Hyperbolic emptying of a buried storage channel under self-induced drift

PROBLEM

A buried storage channel in a silicon pixel has length L and width W. It holds electrons with sheet density n(x,t), where x runs from the reflecting end at x = 0 to the transfer end at x = L. At t = 0 the transfer end opens onto a perfect sink. Find the separable solution for the emptying of the channel, its time constant t₀ and the charge Q(t) that remains. Then evaluate the result for a channel with reduced capacitance per area.

PREMISES AND CONVENTIONS

(a) q > 0 is the elementary charge, so an electron carries −q. Q denotes the magnitude of the stored charge. The density is uniform across the width W.

(b) The channel potential follows the local density: ψ(x,t) = ψₑ − q n(x,t)/C. The empty-channel potential ψₑ is the same at every x, and the capacitance per area C depends neither on x nor on n.

(c) The mobility μ is constant. Electrons move by drift in the field of ψ. Diffusion, trapping and generation are left out of the transport equation.

(d) No electrons cross x = 0. At the sink, n(L,t) = 0 for t ≥ 0.

(e) The solution sought is a product of a function of time and a function of position, positive for 0 ≤ x < L. The density n₀ is the initial value at the reflecting end, n₀ = n(0,0). The initial profile is the one that belongs to this product; it is found in Step 5.

SOLUTION

Step 1. Transport equation

The field along the channel is E = −∂ψ/∂x. By premise (b),

E = (q/C) ∂n/∂x.

Electrons drift against the field, with velocity

v = −μE = −(μq/C) ∂n/∂x.

They therefore move from high density to low density: this is the self-repulsion. The electron flux per unit width is

Φ = n v = −(μq/C) n ∂n/∂x.

Conservation of electrons requires ∂n/∂t = −∂Φ/∂x, hence

∂n/∂t = (μq/C) ∂/∂x ( n ∂n/∂x ).   (1)

The equation is quadratic in n on the right, and this will produce a hyperbolic decay in time.

Step 2. Separation

Write ξ = x/L and

n(x,t) = n₀ f(t) g(ξ),   f(0) = 1,   g(0) = 1.

The two normalisations make n₀ the initial density at x = 0. Each derivative with respect to x contributes a factor 1/L. With a prime for d/dξ, equation (1) becomes

n₀ g df/dt = (μq/C) (n₀² f²/L²) (g g′)′.

Define the time scale

τ = L²C/(μ q n₀).

Division by n₀ f² g, which is positive inside the channel, gives

(τ/f²) df/dt = (g g′)′/g.

The left side depends on t alone and the right side on ξ alone. Both therefore equal one constant, written −λ:

df/dt = −(λ/τ) f²,   (2)

(g g′)′ = −λ g.   (3)

The boundary conditions on g are as follows. Zero flux at the reflecting end means g g′ = 0 at ξ = 0, and since g(0) = 1 this gives g′(0) = 0. The sink gives g(1) = 0.

The sign of λ follows from these conditions. Put p = g g′, so that p(0) = 0 and p′ = −λg. If λ were zero or negative, p would nowhere be negative, g could not decrease, and it could not fall from 1 to 0. Hence λ > 0.

Step 3. Time dependence

Equation (2) is equivalent to

d(1/f)/dt = −(1/f²) df/dt = λ/τ.

Integration from t = 0, where f = 1, gives 1/f = 1 + λt/τ. Thus

f(t) = 1/(1 + t/t₀),   t₀ = τ/λ.   (4)

What remains is to find λ from the spatial problem.

Step 4. First integral of the spatial equation

Multiply p′ = −λg by p = g g′:

p p′ = −λ g² g′.

Both sides are derivatives:

(p²/2)′ = −(λ/3)(g³)′.

At ξ = 0 we have p = 0 and g = 1, which fixes the constant of integration:

p² = (2λ/3)(1 − g³).

For ξ > 0, p(ξ) = −λ ∫₀^ξ g dη is negative, because g is positive inside the channel. The negative root applies:

g g′ = −√(2λ/3) √(1 − g³).   (5)

Since g > 0, this also shows that g decreases steadily from the reflecting end to the sink.

Step 5. The eigenvalue and the profile

Because g is monotonic, position can be expressed through g. From (5),

dξ = −√(3/(2λ)) g dg/√(1 − g³).

As ξ goes from 0 to 1, g goes from 1 to 0. Reversing the limits removes the minus sign:

1 = √(3/(2λ)) J,   J = ∫₀¹ g dg/√(1 − g³).

To evaluate J, substitute s = g³. Then g = s^(1/3) and dg = (1/3) s^(−2/3) ds, so

J = (1/3) ∫₀¹ s^(−1/3) (1 − s)^(−1/2) ds = (1/3) B(2/3, 1/2),

where B(a,b) = ∫₀¹ s^(a−1)(1 − s)^(b−1) ds is the beta function. Both exponents exceed −1, so the integral converges. Its value is J = 0.8624. Therefore

λ = (3/2) J² = (1/6) [B(2/3, 1/2)]² = 1.116.   (6)

The profile is given implicitly by

ξ(g) = 1 − (1/J) ∫₀^g s ds/√(1 − s³).   (7)

For example, g has fallen to 3/4 at ξ = 0.639, to 1/2 at ξ = 0.851 and to 1/4 at ξ = 0.964.

Equation (7) does solve the spatial problem. Differentiation gives g g′ = −J√(1 − g³). A second differentiation gives

(g g′)′ = (3J/2) g² g′/√(1 − g³) = −(3J²/2) g = −λg,

where the middle expression was reduced by inserting g g′ again. At ξ = 0, g = 1 and g g′ = 0; at ξ = 1, g = 0. All conditions are met.

At the sink, g g′ tends to −J. The flux there is finite although g tends to zero, because the slope g′ grows without bound.

Step 6. The time constant

Insert (6) in t₀ = τ/λ:

t₀ = [6/B(2/3, 1/2)²] L²C/(μ q n₀) = 0.896 L²C/(μ q n₀).   (8)

The density in this formula is the initial sheet density at the reflecting end.

Step 7. The remaining charge

The profile keeps its shape while its height falls, so the total charge follows f(t):

Q(t) = qW ∫₀^L n dx = q W L n₀ m f(t),   m = ∫₀¹ g dξ.

To find m, use (5) with √(2λ/3) = J to change the variable from ξ to g:

m = (1/J) ∫₀¹ g² dg/√(1 − g³) = (1/J) [−(2/3)√(1 − g³)]₀¹ = 2/(3J) = 0.773.

The initial mean density is thus m n₀, and

Q(t) = Q₀/(1 + t/t₀),   Q₀ = m q W L n₀.   (9)

This is the required hyperbolic decay.

Step 8. Two checks

Charge balance. The current leaving at x = L has magnitude

qWΦ(L,t) = qW (μ q n₀²/(CL)) J f².

From (9) and (2), the rate of loss is

−dQ/dt = Q₀ f²/t₀ = m q W L n₀ (λ/τ) f² = mλ qW (μ q n₀²/(CL)) f².

The two agree if mλ = J. Indeed [2/(3J)] × (3J²/2) = J.

Moment of the profile. Since (g²)″ = 2(g g′)′ = −2λg, two integrations from ξ = 0, with g² = 1 and (g²)′ = 0 there, give at the sink

0 = 1 − 2λ ∫₀¹ (1 − ξ) g dξ.

Hence 1/λ = 2∫₀¹(1 − ξ) g dξ. Numerical integration with the profile (7) gives 0.8964 for the right side, in agreement with 1/λ = 0.8964 from (6).

Step 9. Consequences

The time at which a fraction ε of the initial charge remains follows from (9):

t(ε) = t₀ (1/ε − 1).   (10)

At fixed n₀, L and μ, t₀ is proportional to C. A smaller capacitance turns the same density gradient into a larger field, and the channel empties sooner.

The product Q₀t₀ does not contain n₀:

Q₀t₀ = (m/λ) W L³C/μ = [4/(9J³)] W L³C/μ.

Since 1 + t/t₀ > t/t₀, equation (9) gives Q(t) < Q₀t₀/t for every t > 0. This upper bound on the residual charge is independent of the initial filling.

Step 10. Size of the omitted diffusion flux

For nondegenerate electrons at temperature T, the Einstein relation gives the diffusivity D = μkT/q, with k the Boltzmann constant. The profile of the drift solution would by itself drive a diffusion flux −D ∂n/∂x. Where the gradient is not zero, the ratio of drift flux to diffusion flux is

(μqn/C)/(μkT/q) = q²n/(CkT) = r f g,   r = q²n₀/(CkT).   (11)

Drift is the larger of the two where g > 1/(r f). Since g tends to zero at the sink, there is a zone next to the sink where diffusion is the larger. Its edge x_c, at the time when f = ε, follows from (7) with g = 1/(rε), provided that rε > 1.

NUMERICAL ILLUSTRATION

Consider a model buried storage channel with L = 10 µm, W = 2 µm and n₀ = 2 × 10¹¹ cm⁻² at T = 300 K. The assumed mobility is μ = 800 cm²/(V s), and the assumed capacitance per area is C = 5 × 10⁻⁴ F/m². For comparison, a second model channel has the assumed larger value C_ref = 2 × 10⁻³ F/m², with all other data unchanged.

Initial potential difference between the ends:
q n₀/C = 0.641 V.

Time scale:
τ = L²C/(μ q n₀) = 1.95 ns.

Time constant from (8):
t₀ = τ/λ = 1.75 ns.

Initial number of electrons from (9):
Q₀/q = m n₀ W L = 3.09 × 10⁴.

Time until the fraction ε = 0.1 remains, from (10):
t(ε) = 15.7 ns.

The comparison channel has t₀ = 6.99 ns and reaches the same fraction after 62.9 ns. Both times exceed those of the buried channel by the factor C_ref/C = 4.0.

Time t, counted from the opening of the transfer end, runs along the horizontal axis of the figure, and the curves give the remaining fraction Q/Q₀ from (9) for C = 5 × 10⁻⁴ F/m² and C_ref = 2 × 10⁻³ F/m², with L = 10 µm, n₀ = 2 × 10¹¹ cm⁻² and μ = 800 cm²/(V s) held fixed. Each curve is nearly flat at first and then falls as 1/t, which is a straight line on the logarithmic axes. The larger capacitance shifts the whole curve to later times without changing its shape, including its crossing with the line at ε = 0.1.

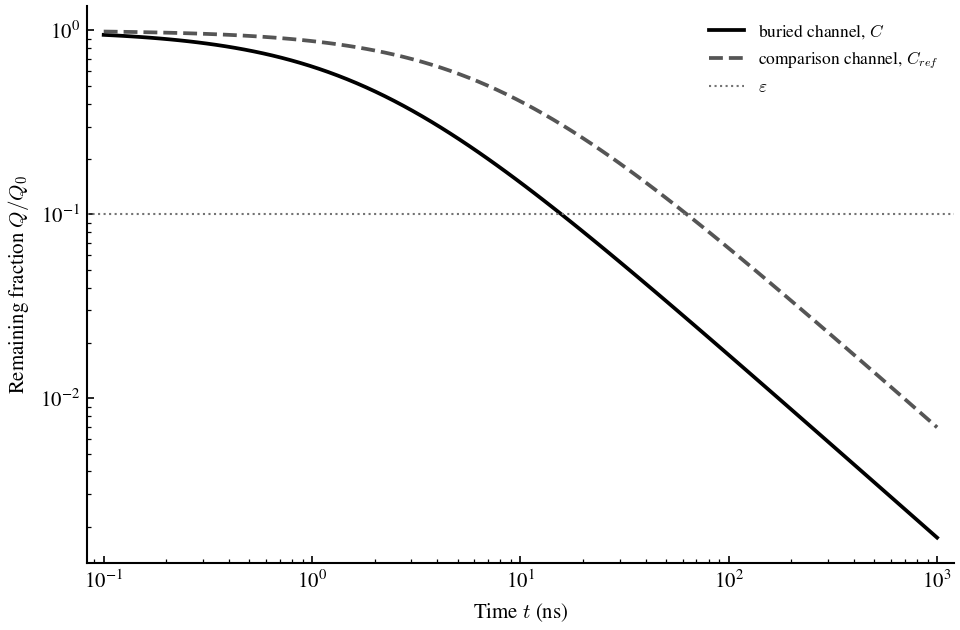

For the buried channel, (11) gives r = 24.8. When the fraction ε remains, the edge of the diffusion zone lies at x_c = 9.04 µm. Between the reflecting end and x_c the drift flux of the solution still exceeds the diffusion flux of the same profile; between x_c and the sink the order is reversed.

RESULT

Under premises (a) to (e), Q(t) = Q₀/(1 + t/t₀) with t₀ = 0.896 L²C/(μ q n₀). For the model buried channel, t₀ = 1.75 ns.